\textbf{Question: Can I use the half-space formula for the thermal placement error on a glass plate?}

An electron beam has left $E=50$ mJ of heat just under the surface of a borosilicate glass plate. How far does a surface point $r=1$ mm away move? For my model I assume a thickness $h=1$ mm, Poisson ratio $\nu=0.2$, linear expansion coefficient $\alpha=3 \times 10^{-6}\,\mathrm{K^{-1}}$, density $\rho=2200\,\mathrm{kg/m^3}$, specific heat $c=800\,\mathrm{J/(kg\,K)}$, and a Gaussian heated zone of standard deviation $w=0.25$ mm. The heat lies near the top, so I would treat the glass as a half-space. Is that right?

\textbf{Answer}

No. I first follow that route to its wrong result and then repair it. All numbers belong to your model.

Take linear, isotropic, quasi-static elasticity with constant coefficients, and a laterally unbounded plate with both faces free of traction. Let $z$ be the depth and $u$ the radial displacement of the top face, positive outward. A feature written on the displaced surface lies $u$ too close to the centre after cooling, so $u$ measures the placement error. The temperature rise is
\begin{equation}
T(r,z)=\frac{E}{\rho c}\,\frac{e^{-r^2/2w^2}}{2\pi w^2}\,p(z),\qquad p(z)\propto e^{-z^2/2w^2},
\tag{1}
\end{equation}
with $p$ normalised to one over the depth of the body. Write $Q=\alpha E/(\rho c)$.

\textbf{The wrong attempt}

By the reciprocal theorem, the work of a test load on the thermal displacement equals $\int\alpha T\,\sigma_{ii}\,dV$, where $\sigma_{ii}$ is the trace of the stress produced by the test load alone.

Load the top face with the tangential traction $t_0\cos kx$ along $x$. In plane strain, the Airy function $(t_0/k^2)\,g(\xi)\sin kx$ with $\xi=kz$ gives
\begin{equation}
\sigma_{xx}=t_0g''\sin kx,\qquad \sigma_{zz}=-t_0g\sin kx,\qquad \sigma_{xz}=-t_0g'\cos kx .
\tag{2}
\end{equation}
Compatibility requires $g''''-2g''+g=0$, and the top face requires $g(0)=0$, $g'(0)=1$. The trace is
\begin{equation}
\sigma_{ii}=(1+\nu)(\sigma_{xx}+\sigma_{zz})=-2(1+\nu)\,t_0K\sin kx,\qquad K=\tfrac12(g-g'').
\tag{3}
\end{equation}
A temperature mode $T_k(z)\sin kx$ therefore moves the top face by $-2(1+\nu)\alpha\cos kx\int T_kK\,dz$. Averaging over the direction of the wave vector turns a temperature profile $J_0(kr)$ into a radial displacement proportional to $J_1(kr)$, where $J_n$ are Bessel functions. Summing the modes of (1) gives
\begin{equation}
u(r)=\frac{(1+\nu)Q}{\pi}\int_0^\infty k\,J_1(kr)\,e^{-k^2w^2/2}\left[\int p(z)\,K\,dz\right]dk .
\tag{4}
\end{equation}

Now argue that the heat is shallow, so the glass may extend to infinite depth, and choose the decaying solution:
\begin{equation}
g=\xi e^{-\xi},\qquad K=e^{-\xi}\qquad\text{(wrong for this plate)}.
\tag{5}
\end{equation}
The Gaussian factor times the bracket in (4) becomes $\operatorname{erfc}(kw/\sqrt2)$, and
\begin{equation}
u_{\rm hs}=\frac{(1+\nu)\alpha E}{\pi\rho c\,r^2}\,f,\qquad
f=\operatorname{erf}\frac{r}{\sqrt2\,w}-\sqrt{\frac2\pi}\,\frac rw\,e^{-r^2/2w^2}.
\tag{6}
\end{equation}
Here $f$ is the fraction of the heat within a distance $r$ of the centre. It tends to one for $r\gg w$, so diffusion inside the zone drops out. With $f=0.9989$, the wrong answer is $u_{\rm hs}=32.5$ nm.

\textbf{The symptom}

Equation (6) contains no $h$, so check whether the back face is free. With $X=kh$, equations (2) and (5) give at $z=h$
\begin{equation}
\sigma_{zz}=-t_0Xe^{-X}\sin kx,\qquad \sigma_{xz}=-t_0(1-X)e^{-X}\cos kx .
\tag{7}
\end{equation}
Both should vanish. At $k=1/r$, the wave number on which $J_1(kr)$ varies, the normal stress has the amplitude $0.368\,t_0$. As $k\to0$, the whole tangential load passes through the back face into glass that is not there. The work of these tractions is missing from the attempt.

\textbf{The faulty line}

It is (5). Shallow heat is a statement about $w/h$. Dropping the stresses (7) needs $kh\gg1$ at $k\sim1/r$, that is $r\ll h$, whereas here $r/h=1.0$.

\textbf{The mended derivation}

Equations (1) to (4) stand. Replace decay at infinity by the free-face conditions $g(X)=g'(X)=0$. The solution is
\begin{equation}
g=\frac{\xi\sinh X\,\sinh(X-\xi)-X(X-\xi)\sinh\xi}{\sinh^2X-X^2},
\tag{8}
\end{equation}
and (3) gives
\begin{equation}
K=\frac{\sinh X\,\cosh(X-\xi)-X\cosh\xi}{\sinh^2X-X^2}.
\tag{9}
\end{equation}
The plate's displacement is (4) with this kernel and the depth integral taken from $0$ to $h$.

For $h\to\infty$ at fixed $k$ and $z$, the kernel tends to $e^{-\xi}$. The inverse-square law thus belongs to the range $w\ll r\ll h$.

For $r\gg h$ and $r\gg w$, small $k$ governs the integral. The numerator of (9) tends to $X^3(2/3-z/h)$ and the denominator to $X^4/3$, so $K\to(2-3z/h)/X$. With $\int_0^\infty J_1(kr)\,dk=1/r$,
\begin{equation}
u_{\rm far}=\frac{(1+\nu)\alpha E}{\pi\rho c\,h\,r}\left(2-\frac{3\bar z}{h}\right),
\tag{10}
\end{equation}
where $\bar z=\int_0^h z\,p\,dz$ is the mean depth of the heat. The displacement now falls as $1/r$, and diffusion in depth does change it: heat at the top face ($\bar z\to0$) gives four times the displacement of heat spread evenly through the thickness ($\bar z=h/2$).

\textbf{The size of the error}

Numerical integration of (4) with (9) at $r=1$ mm gives
\begin{equation}
u=47.7\ \text{nm}.
\tag{11}
\end{equation}
The far form (10), with $\bar z=0.199$ mm, gives $45.6$ nm. The half-space value of $32.5$ nm is too small by $15.2$ nm, which is $32$\% of the plate's displacement.

At $r=3$ mm the plate moves by $15.2$ nm while (6) predicts $3.62$ nm, too small by a factor of $4.2$.

Compared with the plate's displacement, the half-space value (6) is close only for $r\ll h$, while the far form (10) is already close near $r=h$. The logarithmic plot shows all three against $r$ for $E=50$ mJ, $h=1$ mm and $w=0.25$ mm. Beyond $r\approx h$ the plate's displacement falls as $1/r$ and the half-space value as $1/r^2$, so the factor between them keeps growing with distance.

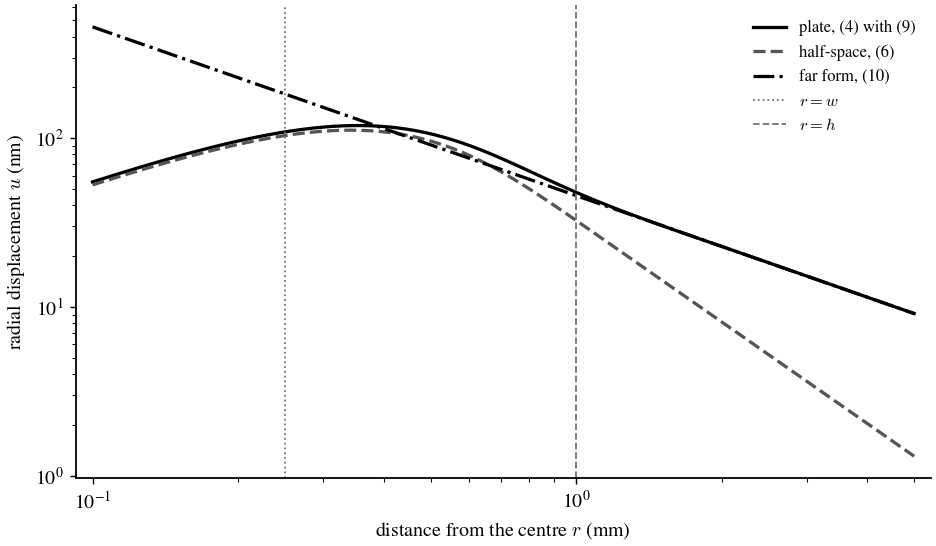

